\section*{In-plane heat conduction in silicon membranes}

\subsection*{Problem}

Silicon membranes of thickness $L=20$, $50$, $100$, $200$ and $500\,\mathrm{nm}$ carry heat along their plane at $300\,\mathrm{K}$. The phonon modes are treated as isotropic, each with a single relaxation time, and the response is linear in the temperature gradient. The gradient is uniform along the membrane. Both surfaces scatter diffusely: they absorb every incident phonon and emit phonons in equilibrium at the local temperature.

The data are as follows.
\begin{itemize}
\item The bulk conductivity is $k_b=130\,\mathrm{W/(m\,K)}$ (compiled value, Ioffe Institute, temperature not stated). It is taken to apply at $300\,\mathrm{K}$.
\item The bulk conductivity carried by mean free paths up to $\Lambda$ is modelled by
\begin{equation}
k_{\mathrm{acc}}(\Lambda)=k_b\,e^{-\Lambda_0/\Lambda},
\end{equation}
with an assumed form and an assumed length $\Lambda_0=200\,\mathrm{nm}$.
\item A heat current $P=0.001\,\mathrm{mW}$ flows between opposite edges of a square segment of each membrane.
\end{itemize}

\begin{enumerate}
\item[(a)] Each mode's contribution is reduced by a factor $S(\Lambda/L)$, with $S(0)=1$ and $S(\infty)=0$. Express the effective conductivity $k_{\mathrm{eff}}(L)$ through $k_{\mathrm{acc}}$.
\item[(b)] Derive $S$ for the membrane.
\item[(c)] Find $k_{\mathrm{eff}}$ and the temperature drop $\Delta T$ across the square segment for each thickness.
\item[(d)] Find the thickness at which $k_{\mathrm{eff}}=k_b/2$.
\end{enumerate}

\subsection*{Solution}

\textbf{(a) Effective conductivity.} Let $\kappa(\Lambda)\,d\Lambda$ be the bulk conductivity carried by paths between $\Lambda$ and $\Lambda+d\Lambda$. Then
\begin{equation}
k_{\mathrm{acc}}(\Lambda)=\int_0^{\Lambda}\kappa(\Lambda')\,d\Lambda',\qquad
k_{\mathrm{eff}}(L)=\int_0^\infty \kappa(\Lambda)\,S(\Lambda/L)\,d\Lambda .
\end{equation}
Since $\kappa=dk_{\mathrm{acc}}/d\Lambda$, integration by parts at fixed $L$ gives
\begin{equation}
k_{\mathrm{eff}}(L)=\Big[k_{\mathrm{acc}}S\Big]_0^\infty
-\int_0^\infty k_{\mathrm{acc}}(\Lambda)\,\frac{dS}{d\Lambda}\,d\Lambda .
\end{equation}
The lower boundary term vanishes because $k_{\mathrm{acc}}(0)=0$. The upper one vanishes because $k_{\mathrm{acc}}(\infty)=k_b$ is finite and $S(\infty)=0$. Hence
\begin{equation}
\boxed{\,k_{\mathrm{eff}}(L)=-\int_0^\infty k_{\mathrm{acc}}(\Lambda)\,\frac{dS}{d\Lambda}\,d\Lambda\,}
\end{equation}
The derivative $dS/d\Lambda$ has the unit $1/\mathrm{m}$ and $d\Lambda$ the unit $\mathrm{m}$, so the integral has the unit of $k_{\mathrm{acc}}$.

\textbf{(b) Suppression factor.} Let $x$ point along the gradient and $z$ across the membrane, $0<z<L$. For modes of heat capacity $C$ per volume, speed $v$ and path $\Lambda$, let $g$ be the deviation of the energy density per solid angle from local equilibrium. For directions with positive $z$ component $\mu$ and $x$ component $n_x$, the steady Boltzmann equation, multiplied by $\Lambda/v$, reads
\begin{equation}
\Lambda\mu\,\frac{\partial g}{\partial z}+g=-\frac{C\Lambda n_x}{4\pi}\,\frac{dT}{dx},\qquad g(z=0)=0 .
\end{equation}
Its solution is
\begin{equation}
g=-\frac{C\Lambda n_x}{4\pi}\,\frac{dT}{dx}\left[1-e^{-z/(\Lambda\mu)}\right].
\end{equation}
The average of the bracket over the thickness is
\begin{equation}
F(s)=1-\frac{1-e^{-s}}{s},\qquad s=\frac{L}{\Lambda\mu}.
\end{equation}
Directions with negative $z$ component give the same average by reflection. The heat flux weights each direction with $n_x^2=(1-\mu^2)\cos^2\varphi$, where $\varphi$ is the azimuth about $z$. Dividing by the bulk flux, for which $F=1$, gives
\begin{equation}
S(\Lambda/L)=\frac32\int_0^1(1-\mu^2)\,F\!\left(\frac{L}{\Lambda\mu}\right)d\mu .
\end{equation}
As $\Lambda/L\to0$, $F\to1$ and $S\to1$. As $\Lambda/L\to\infty$, $F\to0$ and $S\to0$. Both conditions of part (a) are met.

\textbf{(c) Conductivity and temperature drop.} Define $\delta=L/\Lambda_0$ and $p=\mu/\delta$. At fixed $\mu$, $\Lambda_0/\Lambda=ps$, so $k_{\mathrm{acc}}=k_b e^{-ps}$. As $\Lambda$ runs from $0$ to $\infty$, $s$ runs from $\infty$ to $0$, and the result of part (a) becomes
\begin{equation}
\frac{k_{\mathrm{eff}}}{k_b}=\frac32\int_0^1(1-\mu^2)\left[\int_0^\infty e^{-ps}F'(s)\,ds\right]d\mu .
\end{equation}
From $(1-e^{-s})/s=\int_0^1e^{-st}dt$ it follows that $F'(s)=\int_0^1 t\,e^{-st}dt$. This is positive, so the order of integration may be changed:
\begin{equation}
\int_0^\infty e^{-ps}F'(s)\,ds=\int_0^1\frac{t}{t+p}\,dt
=1-p\ln\!\left(1+\frac1p\right).
\end{equation}
With $\int_0^1(1-\mu^2)\,d\mu=2/3$,
\begin{equation}
\frac{k_{\mathrm{eff}}}{k_b}=1-\frac{3}{2\delta}A,\qquad
A=\int_0^1(\mu-\mu^3)\ln\!\left(1+\frac{\delta}{\mu}\right)d\mu .
\end{equation}
Integrating by parts with the antiderivative $\mu^2/2-\mu^4/4$ gives
\begin{equation}
A=\frac{\ln(1+\delta)}{4}+\delta\int_0^1\frac{\mu/2-\mu^3/4}{\mu+\delta}\,d\mu .
\end{equation}
Polynomial division supplies the two integrals needed:
\begin{align}
\int_0^1\frac{\mu\,d\mu}{\mu+\delta}&=1-\delta\ln\!\left(1+\frac1\delta\right),\\
\int_0^1\frac{\mu^3d\mu}{\mu+\delta}&=\frac13-\frac{\delta}{2}+\delta^2-\delta^3\ln\!\left(1+\frac1\delta\right).
\end{align}
Writing $\ln(1+\delta)=\ln(1+1/\delta)+\ln\delta$ and collecting terms,
\begin{equation}
A=\frac14\left[(1-\delta^2)^2\ln\!\left(1+\frac1\delta\right)+\ln\delta\right]
+\frac{5\delta}{12}+\frac{\delta^2}{8}-\frac{\delta^3}{4}.
\end{equation}
The conductivity ratio $G(\delta)=k_{\mathrm{eff}}/k_b$ is therefore
\begin{equation}
\boxed{\,G(\delta)=\frac38-\frac{3\delta}{16}+\frac{3\delta^2}{8}
-\frac{3}{8\delta}\left[(1-\delta^2)^2\ln\!\left(1+\frac1\delta\right)+\ln\delta\right]\,}
\end{equation}

For a square segment of side $\ell$, the cross-section is $\ell L$ and the heat path has length $\ell$. The side cancels:
\begin{equation}
\Delta T=\frac{P\,\ell}{k_{\mathrm{eff}}\,\ell L}=\frac{P}{k_{\mathrm{eff}}L}.
\end{equation}
For $L=100\,\mathrm{nm}$, the ratio of lengths is
\begin{equation}
\delta=\frac{100\,\mathrm{nm}}{200\,\mathrm{nm}}=0.500,\qquad G(\delta)=0.431,
\end{equation}
and thus
\begin{align}
k_{\mathrm{eff}}&=0.431\times 130\,\mathrm{W/(m\,K)}=56.1\,\mathrm{W/(m\,K)},\\
\Delta T&=\frac{0.001\,\mathrm{mW}}{56.1\,\mathrm{W/(m\,K)}\times 100\,\mathrm{nm}}
=0.178\,\mathrm{K}.
\end{align}
The same steps give the other rows.

\begin{center}
\begin{tabular}{ccccc}
\hline
$L$ (nm) & $\delta$ & $k_{\mathrm{eff}}/k_b$ & $k_{\mathrm{eff}}$ (W/(m\,K)) & $\Delta T$ (K)\\
\hline
20 & 0.100 & 0.182 & 23.6 & 2.12\\
50 & 0.250 & 0.309 & 40.2 & 0.498\\
100 & 0.500 & 0.431 & 56.1 & 0.178\\
200 & 1 & 0.562 & 73.1 & 0.0684\\
500 & 2.50 & 0.721 & 93.8 & 0.0213\\
\hline
\end{tabular}
\end{center}

These conductivities and temperature drops belong to the model with the assumed $k_{\mathrm{acc}}$. Between the thickest and the thinnest membrane, $L$ falls by a factor of $25$, while $\Delta T$ rises by a factor of $99.4$. The rise exceeds the thickness ratio because $k_{\mathrm{eff}}$ falls as well.

\textbf{(d) Thickness for half the bulk conductivity.} The integral $\int_0^1 t/(t+p)\,dt$ decreases with $p=\mu/\delta$, so $G$ increases with $\delta$ and the equation $G(\delta)=1/2$ has at most one root. Numerical solution gives
\begin{equation}
\delta_{1/2}=0.719,\qquad
L_{1/2}=\delta_{1/2}\Lambda_0=0.719\times 200\,\mathrm{nm}=144\,\mathrm{nm}.
\end{equation}
This lies between the tabulated thicknesses $100\,\mathrm{nm}$ and $200\,\mathrm{nm}$, whose conductivity ratios lie on either side of $1/2$.

The effective conductivity climbs gradually with thickness, crossing $k_b/2$ at $L_{1/2}$ and approaching $k_b$ only in much thicker membranes. The curve is $k_{\mathrm{eff}}(L)=k_b\,G(L/\Lambda_0)$ for $k_b=130\,\mathrm{W/(m\,K)}$ and the assumed $\Lambda_0=200\,\mathrm{nm}$, and the points mark the five membranes of the table.

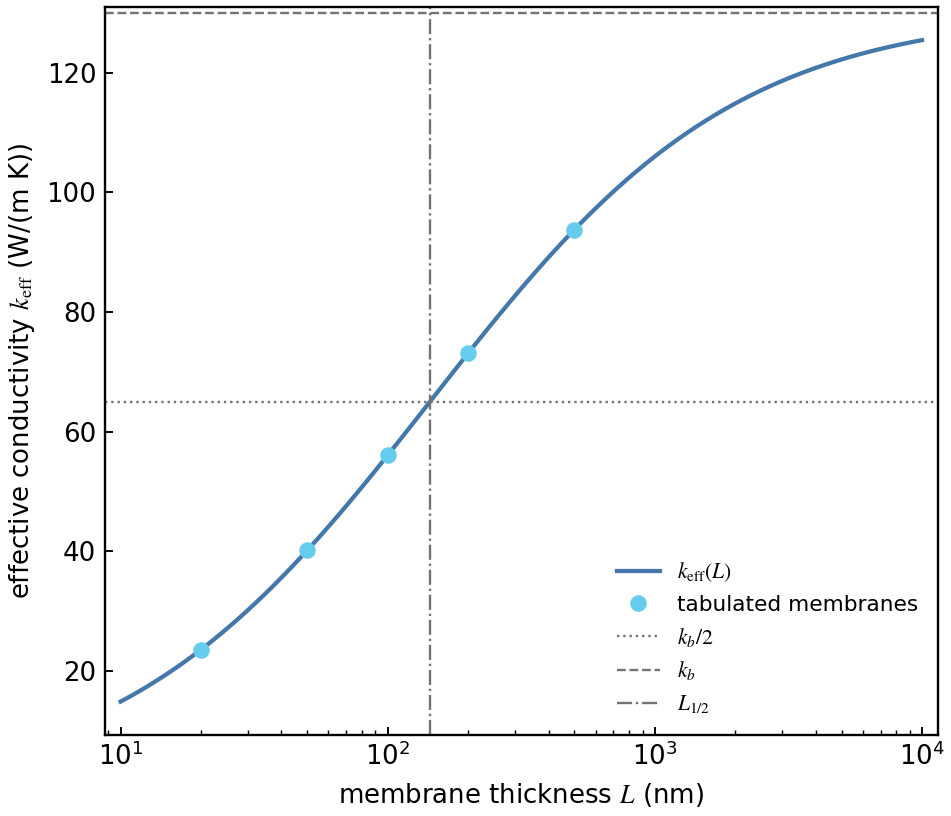

